# Capacitance transient of a uniformly doped junction: response to changed conditions

## Setting and conventions

- n-type GaN Schottky diode, $c$ axis normal to the contact, temperature 300 K.
- Free-electron density in the neutral bulk: $n=$ 10¹⁶ cm$^{-3}$. Contact area: $A=$ 0.1 mm$^2$.
- Static relative permittivity along $c$: 10.4 (compiled value at 300 K, Ioffe Institute). $\varepsilon$ denotes the absolute permittivity.
- Acceptor-like electron traps: negative when filled, neutral when empty. Assumed density: $N_t=$ 10¹⁵ cm$^{-3}$.
- Shallow donors of density $N_d$, all ionised. In the neutral bulk the traps are filled, so $n=N_d-N_t$ and $N_d=$ 1.10 × 10¹⁶ cm$^{-3}$.
- Total potential drop across the depletion layer: $\psi$, assumed to be 6 V and constant during the transient.
- $q>0$ is the elementary charge. The filling pulse ends at $t=0$.
- $\Delta C(t)=C(t)-C_\infty$. The positive fraction $a(t)=-\Delta C(t)/C_\infty$ is called the fractional amplitude.

Premises: uniform $N_d$ and $N_t$, with $N_t<N_d$; abrupt layer edge, for free electrons and for trap occupation alike; all traps in the layer filled at $t=0$; no capture inside the layer; one emission rate $e_n$. The neutral region restores its neutrality at once.

## Question

Each change starts from the setting above. Predict the sign and size of its effect on the transient.

1. The potential drop $\psi$ is doubled.
2. The trap density is raised fivefold at fixed $N_d$.
3. The donor density $N_d$ is doubled at fixed $N_t$.
4. The diode is warmed to 310 K, or to 330 K, and the signal is $S=C(2t_1)-C(t_1)$ with $t_1=$ 5 ms.
5. The traps are donor-like instead (neutral when filled, positive when empty), at the same $n$ and $N_t$.

## The result needed

**Charge.** Filled traps decay as $N_t e^{-e_nt}$. The space-charge density is

$$\rho(t)=q\left(N_d-N_t e^{-e_nt}\right).$$

**Width.** The field vanishes at the edge $x=W$. Integrating Poisson's equation twice gives

$$\psi=\frac1\varepsilon\int_0^W x\,\rho\,dx=\frac{\rho W^2}{2\varepsilon},\qquad W(t)=\sqrt{\frac{2\varepsilon\psi}{\rho(t)}}.$$

$\rho$ grows with time, so $W$ shrinks. Every trap inside the layer at time $t$ has therefore been emitting since $t=0$, which keeps $\rho$ uniform.

**Capacitance.** Let the test signal be so fast that trap occupation stays fixed during a cycle. If the edge moves by $\delta W$ through charge density $\rho_e$, then

$$\delta Q=A\rho_e\,\delta W,\qquad \delta\psi=\frac{\rho_eW\,\delta W}{\varepsilon},\qquad C=\frac{\delta Q}{\delta\psi}=\frac{\varepsilon A}{W}.$$

The edge density cancels. Hence

$$C(t)=C_\infty\sqrt{1-r\,e^{-e_nt}},\qquad r=\frac{N_t}{N_d},\qquad C_\infty=A\sqrt{\frac{q\varepsilon N_d}{2\psi}}.$$

**Small signal.** With $y=r e^{-e_nt}$,

$$a=1-\sqrt{1-y}=\frac{y}{1+\sqrt{1-y}}.$$

For $y\ll1$ the denominator tends to 2:

$$\frac{\Delta C(t)}{C_\infty}\simeq-\frac{N_t}{2N_d}\,e^{-e_nt}.$$

For $0<y<1$ the full fraction exceeds $y/2$ by the factor $2/(1+\sqrt{1-y})$.

**Starting values.** $W_\infty=$ 792 nm and $C_\infty=$ 11.6 pF. At $t=0$ the full formula gives $a(0)=$ 4.65 %, the small-signal formula 4.55 %. The initial change is $\Delta C(0)=$ −0.541 pF.

## Change 1: potential drop doubled

**Reasoning.** $\psi$ enters $C_\infty$ but not $r$. A larger drop widens the layer at every instant by the same factor. The fractional amplitude stays put, while $C_\infty$ and $|\Delta C|$ both fall as $\psi^{-1/2}$.

**Calculation.** At $\psi=$ 12 V:

- $C_\infty=$ 8.22 pF.
- $\Delta C(0)=$ −0.383 pF, which is 0.707 times its starting value.
- $a(0)=$ 4.65 %, as before.

The wider layer contains more traps, but the charge released per unit volume, relative to the donor charge, is the same.

## Change 2: trap density raised fivefold

**Reasoning.** $N_d$ is fixed, so $C_\infty$ is fixed. More filled traps cancel more donor charge at $t=0$: the layer starts wider and $C(0)$ starts lower. The transient grows. The small-signal formula predicts a factor of 5. The full factor is larger, because the denominator $1+\sqrt{1-r}$ falls as $r$ rises.

**Calculation.** Now $N_t=$ 5.00 × 10¹⁵ cm$^{-3}$, $r=$ 0.455, and the carrier density drops to 6.00 × 10¹⁵ cm$^{-3}$.

- Full formula: $a(0)=$ 26.1 %.
- Small-signal formula: 22.7 %.
- Growth of the full amplitude: a factor of 5.62.

If this amplitude is inserted into the small-signal formula, the inferred density is $2a(0)N_d=$ 5.75 × 10¹⁵ cm$^{-3}$, too high by a factor of 1.15. The full formula inverts without this error:

$$N_t=N_d\left[1-\frac{C(0)^2}{C_\infty^2}\right].$$

## Change 3: donor density doubled

**Reasoning.** Two effects compete in $\Delta C$. The ratio $r$ halves, which lowers the fractional amplitude. The layer narrows, which raises $C_\infty$ by $\sqrt2$. In the small-signal limit

$$|\Delta C(0)|\propto\sqrt{N_d}\,\frac{N_t}{N_d}=\frac{N_t}{\sqrt{N_d}},$$

so the loss wins and the factor is $1/\sqrt2$. In full,

$$|\Delta C(0)|=A\sqrt{\frac{q\varepsilon}{2\psi}}\;\frac{N_t}{\sqrt{N_d}+\sqrt{N_d-N_t}}.$$

Doubling $N_d$ turns the denominator into $\sqrt{2N_d}+\sqrt{2N_d-N_t}$. This exceeds $\sqrt2$ times the old denominator, since $2N_d-N_t>2(N_d-N_t)$. The full factor therefore lies below $1/\sqrt2$.

**Calculation.** At $N_d=$ 2.20 × 10¹⁶ cm$^{-3}$:

- $C_\infty$ rises to 16.4 pF.
- $a(0)$ falls to 2.30 %.
- $\Delta C(0)=$ −0.378 pF, which is 0.699 times its starting value.

## Change 4: warming with a fixed pair of sampling times

**Further premises.** Detailed balance gives $e_n\propto\sigma v N_c e^{-E/k_BT}$. For a parabolic band the mean thermal speed $v$ scales as $T^{1/2}$ and the effective density of states $N_c$ as $T^{3/2}$. The capture cross-section $\sigma$ and the degeneracy factor are held constant. Then

$$e_n(T)=e_n(T_0)\left(\frac{T}{T_0}\right)^2\exp\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].$$

Assumed trap parameters: $E=$ 0.6 eV and $e_n=$ 50 s$^{-1}$ at $T_0=$ 300 K. The values of $\varepsilon$, $\psi$, $N_d$ and $N_t$ are held.

**Reasoning.** Warming leaves $C_\infty$ and $a(0)$ unchanged and speeds up the decay. Set $u=e^{-e_nt_1}$, so that $e^{-2e_nt_1}=u^2$. In the small-signal limit

$$S\simeq\frac{rC_\infty}{2}\,u(1-u).$$

This is positive and symmetric about its maximum at $u=1/2$, where $e_n=\ln2/t_1=$ 139 s$^{-1}$. The starting rate is below that value. Moderate warming moves $u$ towards $1/2$ and raises $S$. Strong warming carries $u$ past $1/2$; once $u$ is farther from $1/2$ than at the start, $S$ is lower than at the start.

The full signal is

$$S=C_\infty\,\frac{r\,u(1-u)}{\sqrt{1-ru^2}+\sqrt{1-ru}}.$$

Its denominator lies between $2\sqrt{1-r}$ and 2. A change of $u(1-u)$ by more than the factor $1/\sqrt{1-r}=$ 1.05, up or down, therefore fixes the sign of the change in $S$.

**Calculation.** The signals use the full formula.

| $T$ (K) | $e_n$ (s$^{-1}$) | $u$ | $u(1-u)$ | $S$ (fF) |
|---|---|---|---|---|
| 300 | 50 | 0.779 | 0.172 | 94.1 |
| 310 | 113 | 0.569 | 0.245 | 132 |
| 330 | 499 | 0.0825 | 0.0757 | 40.1 |

The first warming multiplies $S$ by 1.41, the second by 0.426, each relative to the start. The sign of the response depends on the size of the step, although the trap density is the same in all three rows.

The signal climbs from the starting temperature to a single maximum between 310 K and 330 K, then falls below its starting value before the second warming is reached. The curve shows the full $S$ against temperature for $t_1=$ 5 ms, $E=$ 0.6 eV and $e_n(T_0)=$ 50 s$^{-1}$, with $\varepsilon$, $\psi$, $N_d$ and $N_t$ held at their starting values; vertical lines mark the three temperatures of the table.

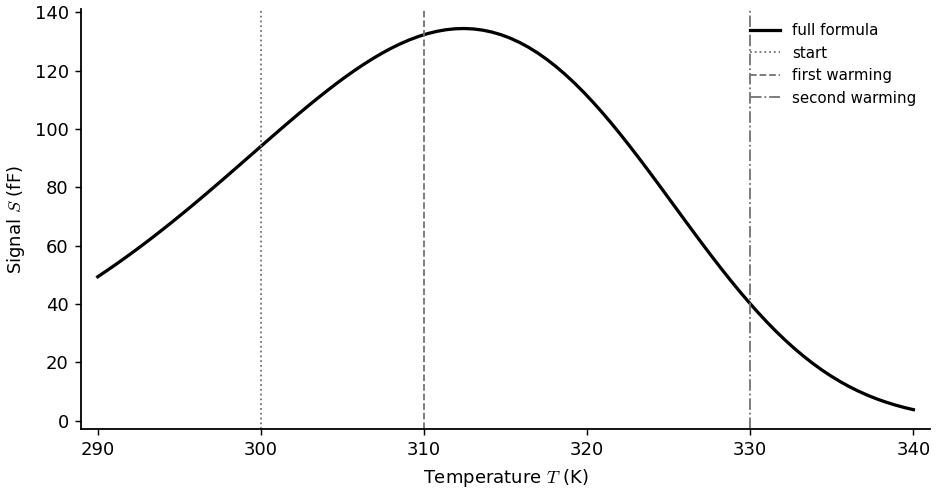

## Change 5: donor-like traps at the same carrier density

**Reasoning.** It is tempting to expect a reversed transient, because the trap charge has changed type. But emission of an electron makes the layer more positive in both cases:

- Acceptor-like: the charge goes from $-q$ to 0.
- Donor-like: the charge goes from 0 to $+q$.

The sign of $\Delta C$ stays negative. For the size, count the charge. Filled donor-like traps are neutral, so the bulk carrier density $n$ equals the shallow donor density. In the layer,

$$\rho=q\left[n+N_t\left(1-e^{-e_nt}\right)\right].$$

For acceptor-like traps, inserting $N_d=n+N_t$ gives the same expression. The predicted effect is zero at every $t$. In terms of the carrier density, both types obey

$$\frac{C(t)}{C_\infty}=\sqrt{1-\frac{N_t}{n+N_t}\,e^{-e_nt}}.$$

**Calculation.** At 300 K and $t=t_1$ the donor-like charge gives $C=$ 11.2 pF, and the acceptor-like formula gives 11.2 pF.

The condition held fixed matters. If the shallow donor density is kept at its original $N_d$ instead, the carrier density rises to $N_d$ and the final charge density to $q(N_d+N_t)$. The initial fractional amplitude is then $1-\sqrt{N_d/(N_d+N_t)}=$ 4.26 %, below the starting 4.65 %.

## Summary of the initial step

Factors relative to the starting diode, from the full formula:

| Change | Factor in $a(0)$ | Factor in $\lvert\Delta C(0)\rvert$ |
|---|---|---|
| $\psi$ doubled | 1 | 0.707 |
| $N_t$ fivefold, $N_d$ fixed | 5.62 | 5.62 |
| $N_d$ doubled, $N_t$ fixed | 0.494 | 0.699 |
| Warming, other parameters fixed | 1 | 1 |
| Donor-like traps, $n$ and $N_t$ fixed | 1 | 1 |